# Transmon spectrum and its coupling to a resonator in units of the fine-structure constant

## 1. Premises and conventions

A transmon is a superconducting island connected to ground by a Josephson tunnel junction and a shunt capacitor, with the junction's energy scale $E_J$ far above the island's charging energy $E_C$. We derive its lowest energy levels, the charge matrix element between them, and its coupling constant $g$ to a microwave resonator, from five premises.

1. **Junction.** The junction is an ideal Josephson element in parallel with a capacitance. Its supercurrent $I$ and voltage $V$ obey the Josephson relations $I=I_c\sin\varphi$ and $V=(\hbar/2e)\,\dot\varphi$, where $I_c$ is the critical current and $\varphi$ is the superconducting phase difference.
2. **Circuit.** The island has a capacitance $C_q$ to ground, which includes the junction and the shunt. A capacitor $C_g$ joins the island to a resonator. One mode of the resonator is kept, represented by an inductance $L_r$ and a capacitance $C_r$ in parallel to ground.
3. **Isolation.** The circuit has no loss, no drive and no unpaired electrons. Fixed charges near the island enter through a constant offset charge.
4. **Transmon regime.** $E_J\gg E_C$, and the low-lying states are treated as states of a single well of the junction's potential energy. Tunnelling between wells is left out.
5. **Weak capacitive loading.** $C_g\ll C_r$.

We use SI units. The elementary charge $e$ is positive, $\hbar=h/2\pi$, and a dot is a time derivative. Each $\omega$, and also $g$, is an angular frequency, so the frequency in hertz is $\omega/2\pi$ or $g/2\pi$. We define

$$C_\Sigma=C_q+C_g,\qquad \beta=\frac{C_g}{C_\Sigma},\qquad E_C=\frac{e^2}{2C_\Sigma},\qquad E_J=\frac{\hbar I_c}{2e}.$$

Here $\beta$ is the capacitive divider ratio from the resonator to the island. The charging energy $E_C$ refers to a single electron, so a Cooper pair, with twice the charge, has the charging energy $4E_C$.

## 2. From the circuit to a Hamiltonian

### Node fluxes and the Lagrangian

The coordinates are the node fluxes $\Phi_q$ on the island and $\Phi_r$ on the resonator. Each is the time integral of its node voltage, so the voltages are $\dot\Phi_q$ and $\dot\Phi_r$. The second Josephson relation then gives $\varphi=2e\Phi_q/\hbar$. The energy stored in the Josephson element is the work done on it:

$$\int IV\,dt=\frac{\hbar I_c}{2e}\int\sin\varphi\,d\varphi=-E_J\cos\varphi+\text{const}.$$

The Lagrangian is the capacitive energy minus the inductive energy:

$$\mathcal L=\tfrac12C_q\dot\Phi_q^2+\tfrac12C_r\dot\Phi_r^2+\tfrac12C_g(\dot\Phi_q-\dot\Phi_r)^2+E_J\cos\varphi-\frac{\Phi_r^2}{2L_r}.\tag{1}$$

Its Euler–Lagrange equations are

$$C_q\ddot\Phi_q+C_g(\ddot\Phi_q-\ddot\Phi_r)+I_c\sin\varphi=0,$$

$$C_r\ddot\Phi_r+C_g(\ddot\Phi_r-\ddot\Phi_q)+\Phi_r/L_r=0.$$

These are Kirchhoff's current law at the two nodes, which justifies the choice (1).

### Node charges and the Hamiltonian

The momenta conjugate to the fluxes, $Q_q=\partial\mathcal L/\partial\dot\Phi_q$ and $Q_r=\partial\mathcal L/\partial\dot\Phi_r$, are the node charges. They follow from the voltages through the capacitance matrix $\mathbf C$:

$$\begin{pmatrix}Q_q\\Q_r\end{pmatrix}=\mathbf C\begin{pmatrix}\dot\Phi_q\\\dot\Phi_r\end{pmatrix},\qquad \mathbf C=\begin{pmatrix}C_\Sigma&-C_g\\-C_g&C_r+C_g\end{pmatrix}.$$

With the determinant $D=C_\Sigma(C_r+C_g)-C_g^2$, the inverse is

$$\mathbf C^{-1}=\frac1D\begin{pmatrix}C_r+C_g&C_g\\C_g&C_\Sigma\end{pmatrix}=\begin{pmatrix}1/\tilde C_q&\beta/\tilde C_r\\\beta/\tilde C_r&1/\tilde C_r\end{pmatrix},$$

where the loaded capacitances, marked by a tilde, are

$$\tilde C_q=\frac{D}{C_r+C_g}=C_\Sigma-\frac{C_g^2}{C_r+C_g},\qquad \tilde C_r=\frac{D}{C_\Sigma}=C_r+\frac{C_gC_q}{C_\Sigma}.\tag{2}$$

The Legendre transform $H=Q_q\dot\Phi_q+Q_r\dot\Phi_r-\mathcal L$ expresses the capacitive energy as $\tfrac12\mathbf Q^{\mathsf T}\mathbf C^{-1}\mathbf Q$, with $\mathbf Q$ the column of node charges. Therefore

$$H=\frac{Q_q^2}{2\tilde C_q}-E_J\cos\varphi+\frac{Q_r^2}{2\tilde C_r}+\frac{\Phi_r^2}{2L_r}+\beta\,Q_q\frac{Q_r}{\tilde C_r}.\tag{3}$$

Equation (2) gives the fractional changes that loading makes in the two capacitances:

$$1-\frac{\tilde C_q}{C_\Sigma}=\frac{\beta C_g}{C_r+C_g},\qquad \frac{\tilde C_r}{C_r}-1=(1-\beta)\frac{C_g}{C_r}.$$

Since $0<\beta<1$, both are smaller than $C_g/C_r$. Premise 5 therefore lets us replace $\tilde C_q$ by $C_\Sigma$ and $\tilde C_r$ by $C_r$, whatever the value of $\beta$. Section 7 restores the loading.

### Quantisation

The offset charge of premise 3 is written $2en_g$, with $n_g$ a real constant. It enters as a term $2en_g\dot\Phi_q$ added to (1). This term is a total time derivative, so Kirchhoff's equations are unchanged, while the momentum conjugate to $\Phi_q$ becomes $Q_q+2en_g$. We call that momentum $2en$, so that $Q_q=2e(n-n_g)$.

Canonical quantisation replaces each momentum by $-i\hbar$ times the derivative with respect to its flux. This gives $[\Phi_r,Q_r]=i\hbar$ and $n=-i\,\partial/\partial\varphi$. Phases that differ by $2\pi$ describe the same state of the island, so the wavefunction $\psi(\varphi)$ is periodic. The eigenvalues of $n$ are then integers, which count the island's charge in units of $2e$. With weak loading, (3) becomes $H=H_q+H_r+H_{\rm int}$, where

$$H_q=4E_C(n-n_g)^2-E_J\cos\varphi,\tag{4}$$

$$H_r=\frac{Q_r^2}{2C_r}+\frac{\Phi_r^2}{2L_r},\qquad H_{\rm int}=2e\beta\,(n-n_g)\,V_r,\qquad V_r=\frac{Q_r}{C_r}.\tag{5}$$

The interaction is the island's charge multiplied by the fraction $\beta$ of the resonator voltage $V_r$.

## 3. The transmon spectrum

### Removing the offset charge

Write $\psi=e^{in_g\varphi}\chi$. Then $(n-n_g)\psi=e^{in_g\varphi}\,n\chi$, so $n_g$ disappears from the operators acting on $\chi$. It reappears in the boundary condition $\chi(\varphi+2\pi)=e^{-2\pi in_g}\chi(\varphi)$, which links one well of the cosine to the next. Premise 4 replaces this condition by the requirement that $\chi$ decay away from the well at $\varphi=0$. In the single-well treatment, $n_g$ therefore drops out, $\varphi$ runs over the real line, and $[\varphi,n]=i$.

Expanding the cosine about the bottom of the well gives

$$H_q=-E_J+\left(4E_Cn^2+\tfrac12E_J\varphi^2\right)-\frac{E_J}{4!}\varphi^4+\frac{E_J}{6!}\varphi^6-\dots\tag{6}$$

### The harmonic part

Define the small parameter

$$\xi=\sqrt{\frac{2E_C}{E_J}},$$

and introduce lowering and raising operators $b$ and $b^\dagger$, with $[b,b^\dagger]=1$, through

$$\varphi=\sqrt\xi\,(b+b^\dagger),\qquad n=\frac{i}{2\sqrt\xi}\,(b^\dagger-b).\tag{7}$$

Because $[b+b^\dagger,\,b^\dagger-b]=2$, these definitions reproduce $[\varphi,n]=i$. The bracket in (6) becomes

$$-\frac{E_C}{\xi}(b^\dagger-b)^2+\frac{E_J\xi}{2}(b+b^\dagger)^2.$$

Our choice of $\xi$ makes the two coefficients equal, $E_C/\xi=E_J\xi/2$. The terms in $b^2$ and $b^{\dagger2}$ cancel, leaving $\hbar\omega_p(b^\dagger b+\tfrac12)$ with

$$\hbar\omega_p=\frac{4E_C}{\xi}=\sqrt{8E_JE_C}.\tag{8}$$

The frequency $\omega_p$ is called the plasma frequency. For small $\varphi$, the junction current is $\Phi_q/L_J$ with $L_J=(\hbar/2e)^2/E_J$, and (8) is the circuit resonance $\omega_p=1/\sqrt{L_JC_\Sigma}$.

We write the oscillator eigenstates as $|m\rangle_0$, with $m=0,1,2,\dots$, so that $b|m\rangle_0=\sqrt m\,|m-1\rangle_0$ and $b^\dagger|m\rangle_0=\sqrt{m+1}\,|m+1\rangle_0$. By (7), the mean square phase in the oscillator ground state is $\xi$. The condition $E_J\gg E_C$ thus confines the phase near the bottom of the well.

### First order: the quartic term

With $X=b+b^\dagger$ and $E_J\xi^2=2E_C$, the two further terms shown in (6) are

$$W_4=-\frac{E_C}{12}X^4,\qquad W_6=\frac{E_C\,\xi}{360}X^6.$$

Relative to $\hbar\omega_p=4E_C/\xi$, they are of order $\xi$ and $\xi^2$, and each later term carries one more power of $\xi$. We apply nondegenerate perturbation theory in powers of $\xi$ at fixed $m$.

The commutator gives $X^2=b^2+b^{\dagger2}+2b^\dagger b+1$, so

$$X^2|m\rangle_0=\sqrt{m(m-1)}\,|m-2\rangle_0+(2m+1)|m\rangle_0+\sqrt{(m+1)(m+2)}\,|m+2\rangle_0.\tag{9}$$

Subscripts on a power of $X$ will denote its matrix elements between oscillator states. Since $X^2$ is Hermitian, the diagonal element of $X^4$ is the squared norm of (9):

$$(X^4)_{mm}=m(m-1)+(2m+1)^2+(m+1)(m+2)=6m^2+6m+3.$$

The first-order energy shift is the diagonal element of $W_4$. The levels are therefore

$$E_m=-E_J+\hbar\omega_p\left(m+\tfrac12\right)-\frac{E_C}{4}\left(2m^2+2m+1\right)+O(E_C\xi),$$

and neighbouring levels are separated by

$$E_{m+1}-E_m=\hbar\omega_p-(m+1)E_C+O(E_C\xi).$$

The correction is the fraction $(m+1)\xi/4$ of the harmonic spacing, and the expansion is meant for levels at which this fraction is small. Define $\hbar\omega_{01}=E_1-E_0$, $\hbar\omega_{12}=E_2-E_1$ and the anharmonicity $A=\hbar\omega_{12}-\hbar\omega_{01}$. To this order,

$$\boxed{\hbar\omega_{01}=\sqrt{8E_JE_C}-E_C,\qquad A=-E_C.}\tag{10}$$

The second transition lies below the first by $E_C/h$ in frequency. This difference lets the pair of levels 0 and 1 be selected by frequency and used as a qubit. Relative to the transition energy, it is $|A|/\hbar\omega_{01}=\xi/4$ at leading order, so it shrinks as $(E_J/E_C)^{-1/2}$.

### Second order: the size of the remainder

The terms of order $E_C\xi$ come from $W_6$ in first order and from $W_4$ in second order. Applying (9) twice gives

$$(X^4)_{m+2,m}=(4m+6)\sqrt{(m+1)(m+2)},$$

$$(X^4)_{m+4,m}=\sqrt{(m+1)(m+2)(m+3)(m+4)}.$$

The elements that lower $m$ follow from the symmetry of the matrix. Multiplying the matrices of $X^2$ and $X^4$ gives

$$\begin{aligned}(X^6)_{mm}&=m(m-1)(4m-2)+(2m+1)(6m^2+6m+3)\\&\quad+(m+1)(m+2)(4m+6)\\&=20m^3+30m^2+40m+15.\end{aligned}$$

The second-order sum runs over the intermediate states $k=m\pm2$ and $k=m\pm4$:

$$\begin{aligned}S_m=\sum_{k\ne m}\frac{(X^4)_{km}^2}{m-k}&=\tfrac14m(m-1)(m-2)(m-3)+\tfrac12(4m-2)^2m(m-1)\\&\quad-\tfrac12(4m+6)^2(m+1)(m+2)\\&\quad-\tfrac14(m+1)(m+2)(m+3)(m+4)\\&=-(68m^3+102m^2+118m+42).\end{aligned}$$

Its prefactor is $(E_C/12)^2/\hbar\omega_p=E_C\xi/576$. The two contributions add to

$$\delta E_m=E_C\xi\left[\frac{(X^6)_{mm}}{360}+\frac{S_m}{576}\right]=-\frac{E_C\xi}{32}\left(2m^3+3m^2+3m+1\right).$$

The last bracket equals 1, 9 and 35 for $m=0$, 1 and 2. Taking differences gives

$$\hbar\omega_{01}=\sqrt{8E_JE_C}-E_C\left(1+\frac\xi4\right),\qquad A=-E_C\left(1+\frac{9\xi}{16}\right),\tag{11}$$

with remainders of order $E_C\xi^2$. The relative error of (10) is thus of order $\xi^2$ for the transition frequency and of order $\xi$ for the anharmonicity.

## 4. The charge matrix element

By (5), the resonator acts on the transmon through $n$. Let $|m\rangle$ denote the transmon eigenstates. The single-well Hamiltonian is even in $\varphi$, so these states have definite parity, whereas $n=-i\,\partial/\partial\varphi$ is odd. All diagonal elements of $n$ vanish as a result.

At leading order the eigenstates are the oscillator states, and (7) gives $\langle1|n|0\rangle=i/(2\sqrt\xi)$. Its magnitude is

$$\boxed{n_{01}=|\langle0|n|1\rangle|=\frac{1}{2\sqrt\xi}=\frac{1}{\sqrt2}\left(\frac{E_J}{8E_C}\right)^{1/4}.}\tag{12}$$

This is also the root-mean-square fluctuation of $n$ in the oscillator ground state. Its product with the phase fluctuation $\sqrt\xi$ is $1/2$, so confining the phase more tightly increases the charge fluctuation to which the resonator couples.

To find the first correction, note that $W_4$ adds to $|m\rangle_0$ each other state $|k\rangle_0$ with the amplitude $(\xi/48)(X^4)_{km}/(k-m)$. The elements found above give

$$|0\rangle=|0\rangle_0+\frac{\xi}{48}\left(3\sqrt2\,|2\rangle_0+\frac{\sqrt6}{2}|4\rangle_0\right),$$

$$|1\rangle=|1\rangle_0+\frac{\xi}{48}\left(5\sqrt6\,|3\rangle_0+\frac{\sqrt{30}}{2}|5\rangle_0\right).$$

The operator $b^\dagger-b$ changes the oscillator index by one. At first order in $\xi$, this leaves one new contribution to $\langle1|(b^\dagger-b)|0\rangle$, in which $-b$ takes $|2\rangle_0$ to $-\sqrt2\,|1\rangle_0$. It equals $-(\xi/48)\cdot3\sqrt2\cdot\sqrt2=-\xi/8$, so

$$n_{01}=\frac{1}{2\sqrt\xi}\left[1-\frac\xi8+O(\xi^2)\right].\tag{13}$$

## 5. The resonator

### Zero-point voltage

The mode has the frequency $\omega_r=1/\sqrt{L_rC_r}$ and the impedance $Z_r=\sqrt{L_r/C_r}$, so that $1/C_r=\omega_rZ_r$. Introduce photon operators $a$ and $a^\dagger$, with $[a,a^\dagger]=1$, through

$$Q_r=\sqrt{\frac{\hbar}{2Z_r}}\,(a+a^\dagger),\qquad \Phi_r=i\sqrt{\frac{\hbar Z_r}{2}}\,(a-a^\dagger).$$

These satisfy $[\Phi_r,Q_r]=i\hbar$ and turn $H_r$ into $\hbar\omega_r(a^\dagger a+\tfrac12)$. The voltage operator in (5) becomes

$$V_r=V_{\rm zp}(a+a^\dagger),\qquad V_{\rm zp}=\omega_r\sqrt{\frac{\hbar Z_r}{2}}.\tag{14}$$

The zero-point voltage $V_{\rm zp}$ is the root-mean-square voltage of the mode when it holds no photon.

### Mode impedance of a transmission line

Let the resonator be a uniform lossless line of length $\ell$, with inductance $L'$ and capacitance $C'$ per unit length. Its characteristic impedance is $Z_0=\sqrt{L'/C'}$. The coupling capacitor is attached at an open end, $z=0$.

In terms of the flux $\Phi(z,t)$ along the line, the voltage is $\partial_t\Phi$ and the current is $-\partial_z\Phi/L'$. The current of the unloaded line vanishes at $z=0$, so a standing wave has the form $\Phi=\Phi_r(t)\cos Kz$, where $K$ is the wavenumber. The lowest oscillating mode has $K\ell=\pi$ if the far end is open, a half-wave resonator. It has $K\ell=\pi/2$ if the far end is shorted, a quarter-wave resonator.

In both cases $\cos^2Kz$ and $\sin^2Kz$ average to $1/2$ over the length. The electric and magnetic energies are therefore

$$\int_0^\ell\frac{C'}{2}(\partial_t\Phi)^2dz=\frac{C'\ell}{4}\dot\Phi_r^2,\qquad \int_0^\ell\frac{(\partial_z\Phi)^2}{2L'}dz=\frac{K^2\ell}{4L'}\Phi_r^2.$$

Matching these to the terms of (1) gives $C_r=C'\ell/2$ and $L_r=2L'/(K^2\ell)$. Hence

$$Z_r=\frac{2Z_0}{K\ell}=\begin{cases}2Z_0/\pi&\text{half-wave},\\4Z_0/\pi&\text{quarter-wave}.\end{cases}\tag{15}$$

The impedance that sets the zero-point voltage is this mode impedance, which differs from the characteristic impedance $Z_0$ of the line.

## 6. The coupling constant

### Definition and meaning

Insert (14) into $H_{\rm int}$ and project onto the transmon states $|0\rangle$ and $|1\rangle$. The diagonal elements of $n$ vanish, and we choose the phase of $|1\rangle$ to make the off-diagonal element real and positive. With the ground energies of the two subsystems subtracted,

$$H=\hbar\omega_{01}|1\rangle\langle1|+\hbar\omega_r\,a^\dagger a+\hbar g\,\big(|0\rangle\langle1|+|1\rangle\langle0|\big)(a+a^\dagger),$$

where the coupling constant is defined by

$$\hbar g=2e\beta\,V_{\rm zp}\,n_{01}.\tag{16}$$

The interaction connects two states with one excitation each: the excited transmon with no photon, and the ground-state transmon with one photon. Their frequencies differ by the detuning $\Delta=\omega_{01}-\omega_r$. The other terms that act on these states raise both subsystems at once, and so lead to states higher by about $\omega_{01}+\omega_r$ or more.

When $g$ and $|\Delta|$ are both small compared with $\omega_{01}+\omega_r$, first-order perturbation theory for nearly degenerate levels reduces $H/\hbar$ to a $2\times2$ matrix. Its diagonal entries are $\omega_{01}$ and $\omega_r$, and its off-diagonal entries are $g$. The eigenvalues are $\tfrac12(\omega_{01}+\omega_r\pm\Omega)$, with

$$\Omega=\sqrt{\Delta^2+4g^2}.\tag{17}$$

At zero detuning the two levels are split by $2g$, which is called the vacuum Rabi splitting.

### Introducing the fine-structure constant

Substitute (12) and (14) into (16) and divide by $\hbar\omega_r$:

$$\frac{g}{\omega_r}=\frac{2e\beta}{\hbar}\sqrt{\frac{\hbar Z_r}{2}}\;\frac{1}{2\sqrt\xi}=\frac{\beta}{\sqrt\xi}\sqrt{\frac{e^2Z_r}{2\hbar}}.\tag{18}$$

The ratio $\hbar/e^2$ is a resistance, and it can be expressed through the impedance of vacuum. With $\varepsilon_0$ and $\mu_0$ the permittivity and permeability of vacuum and $c$ the speed of light, that impedance and the fine-structure constant are

$$Z_{\rm vac}=\sqrt{\frac{\mu_0}{\varepsilon_0}}=\frac{1}{\varepsilon_0c},\qquad \alpha=\frac{e^2}{4\pi\varepsilon_0\hbar c}=\frac{e^2Z_{\rm vac}}{4\pi\hbar}.$$

Their values are $Z_{\rm vac}$ = 376.7 Ω and $1/\alpha$ = 137.04. It follows that $e^2/2\hbar=2\pi\alpha/Z_{\rm vac}$. Together with $1/\sqrt\xi=(E_J/2E_C)^{1/4}$, this turns (18) into

$$\boxed{\frac{g}{\omega_r}=\frac{C_g}{C_\Sigma}\left(\frac{E_J}{2E_C}\right)^{1/4}\sqrt{2\pi\alpha\,\frac{Z_r}{Z_{\rm vac}}}.}\tag{19}$$

Equations (10), (12) and (19) hold for the lossless single-mode circuit of premises 1 to 3, in the single-well treatment with $E_J\gg E_C$, and for $C_g\ll C_r$. By (13), the first correction in $\xi$ multiplies (19) by $1-\xi/8$.

## 7. Consequences

### The three factors

The first factor in (19) is the divider ratio, which is below 1. The second equals $2n_{01}$, the transition charge of the transmon in units of $e$. The third equals $eV_{\rm zp}/\hbar\omega_r$, the energy of one elementary charge at the zero-point voltage in units of the photon energy.

With the other factors held fixed, doubling $g/\omega_r$ takes a fourfold increase of $Z_r$ or a sixteenfold increase of $E_J/E_C$. By Section 3, the second choice also divides the relative anharmonicity by four.

### Restoring the loading

The loaded Hamiltonian (3) has the same form as (4) and (5), with $\tilde C_q$ and $\tilde C_r$ in place of $C_\Sigma$ and $C_r$ and with $\beta$ unchanged. The derivation therefore carries over without premise 5, provided that premise 4 holds for the loaded charging energy, $E_J\gg\tilde E_C$. The loaded quantities are

$$\tilde E_C=\frac{e^2}{2\tilde C_q},\qquad \tilde\omega_r=\frac{1}{\sqrt{L_r\tilde C_r}},\qquad \tilde Z_r=\sqrt{\frac{L_r}{\tilde C_r}}.$$

The small parameter is then $\tilde\xi=\sqrt{2\tilde E_C/E_J}$. At fixed $\beta$, $E_J$ and $L_r$, equation (19) makes $g$ proportional to $E_C^{-1/4}\omega_rZ_r^{1/2}$. The loaded coupling is thus

$$\tilde g=g\left(\frac{\tilde C_q}{C_\Sigma}\right)^{1/4}\left(\frac{C_r}{\tilde C_r}\right)^{3/4}.\tag{20}$$

Both brackets are below 1 by (2), so loading reduces the coupling.

### A bound at resonance

Define the impedance of the transmon's harmonic part:

$$Z_q=\sqrt{\frac{L_J}{C_\Sigma}}=\frac{\hbar\,\xi}{2e^2}=\frac{\xi\,Z_{\rm vac}}{8\pi\alpha}.$$

Eliminating $\xi$ from (18) gives

$$\frac{g}{\omega_r}=\frac\beta2\sqrt{\frac{Z_r}{Z_q}}.\tag{21}$$

The constant $\alpha$ appears in (19) because specifying $E_J/E_C$ specifies $Z_q$ in units of $Z_{\rm vac}/\alpha$.

Now write (21) with loaded quantities, again for $E_J\gg\tilde E_C$. The impedances are $\tilde Z_r=1/(\tilde\omega_r\tilde C_r)$ and $\tilde Z_q=1/(\tilde\omega_p\tilde C_q)$, and (2) gives $\tilde C_q/\tilde C_r=C_\Sigma/(C_r+C_g)$. The result is

$$\tilde g=\frac\kappa2\sqrt{\tilde\omega_p\tilde\omega_r},\qquad \kappa^2=\frac{C_g^2}{C_\Sigma(C_r+C_g)}=\beta\,\frac{C_g}{C_r+C_g}<1.\tag{22}$$

At leading order in $\tilde\xi$, a transmon resonant with the mode has $\tilde\omega_p=\tilde\omega_r$, and hence $\tilde g/\tilde\omega_r=\kappa/2<1/2$. 

We adopt the convention that coupling is ultrastrong when $\tilde g/\tilde\omega_r\ge1/10$. At resonance this requires $\kappa^2\ge1/25$. Since $\beta<1$, a necessary condition is $C_g/(C_r+C_g)>1/25$, that is, $C_g>C_r/24$.

## 8. Numerical illustration

An Al/AlOx/Al transmon has $E_J/h$ = 15 GHz and $E_C/h$ = 300 MHz, and its junction is modelled as the ideal element of premise 1. It is coupled to an open end of a half-wave section of line with $Z_0$ = 50 Ω. We assume a coupling capacitance $C_g$ = 5 fF, an unloaded resonator frequency $\omega_r/2\pi$ = 5.7 GHz, and an offset charge $n_g$ = 0. The results that rest on these assumed parameters belong to the model circuit.

**Transmon.** The definitions in Sections 1 and 3 give $C_\Sigma$ = 64.6 fF, $I_c$ = 30.2 nA and $L_J$ = 10.9 nH. The ratio $E_J/E_C$ is 50, so $\xi$ = 0.20 and $\omega_p/2\pi$ = 6 GHz.

To test the single-well expansion, we also diagonalise (4) with its periodic boundary condition. In the basis $e^{iN\varphi}/\sqrt{2\pi}$, with integer $N$, the cosine changes $N$ by one, so

$$(H_q)_{N'N}=4E_C(N-n_g)^2\,\delta_{N'N}-\frac{E_J}{2}\left(\delta_{N',N+1}+\delta_{N',N-1}\right).$$

We keep $|N|\le10$. Extending the basis to $|N|\le14$ changes each entry in the last column of the table by less than one part in a million.

| Quantity | Equations (10), (12) | Equations (11), (13) | Diagonalisation |
|---|---|---|---|
| $\omega_{01}/2\pi$ in GHz | 5.700 | 5.685 | 5.683 |
| $A/h$ in MHz | -300 | -334 | -345 |
| $n_{01}$ | 1.118 | 1.090 | 1.088 |

The magnitudes from (10) and (12) differ from the diagonalisation by 0.31 % for the transition frequency, 13 % for the anharmonicity and 2.8 % for the matrix element. The next order reduces all three differences. Moving $n_g$ from 0 to 1/2 in the diagonalisation shifts $\omega_{01}/2\pi$ by 12 kHz in magnitude, which measures the offset-charge dependence left out by premise 4.

The anharmonicities found by diagonalisation for $n_g=0$ and $n_g=1/2$ merge at large $E_J$ but split apart at small $E_J$, where the tunnelling between wells left out by premise 4 matters. The figure shows them against $E_J/h$ at fixed $E_C/h$ = 300 MHz, together with the single-well results (10) and (11). The model circuit, at $E_J/h$ = 15 GHz, lies in the range where they have merged, and there (11) accounts for most of their departure from the constant value $A=-E_C$.

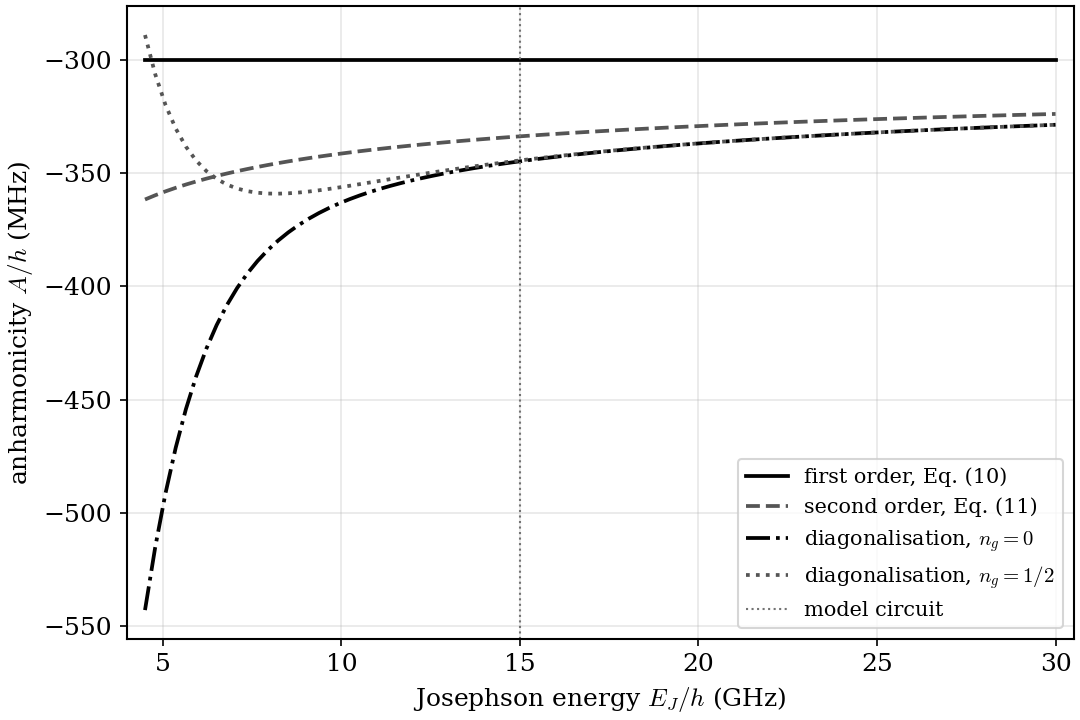

**Resonator.** Equation (15) gives $Z_r=2Z_0/\pi$ = 31.8 Ω. The equivalent elements are $C_r$ = 877 fF and $L_r$ = 0.889 nH, and (14) gives a zero-point voltage of 1.47 × 10⁻⁶ V. The loading ratio $C_g/C_r$ is 0.0057, below one hundredth, in line with premise 5.

**Coupling.** The three factors of (19) and their product are as follows.

| Factor | Value |
|---|---|
| $C_g/C_\Sigma$ | 0.0774 |
| $(E_J/2E_C)^{1/4}$ | 2.24 |
| $\sqrt{2\pi\alpha Z_r/Z_{\rm vac}}$ | 0.0622 |
| $g/\omega_r$ | 0.0108 |

The coupling constant is $g/2\pi$ = 61.4 MHz, and $g/\omega_r$ lies below the ultrastrong threshold of $1/10$. The assumed resonator frequency equals the transition frequency from (10), so (17) gives a leading-order splitting $2g/2\pi$ = 122.9 MHz.

Two derived corrections lower the coupling: the factor $1-\xi/8$ = 0.975 from (13), and the loading factor 0.996 from (20). Evaluating (11), (13) and (17) with the loaded quantities gives $\Omega/2\pi$ = 119.3 MHz.

Finally, we diagonalise the full two-node Hamiltonian (3), with the complete cosine and all coupling terms, in the basis with $|N|\le10$ and 0 to 3 photons. Its first two excited levels are separated by 119.1 MHz in frequency. The corrected splitting differs from this value by 0.20 %, and the leading-order splitting from (19) by 3.2 %.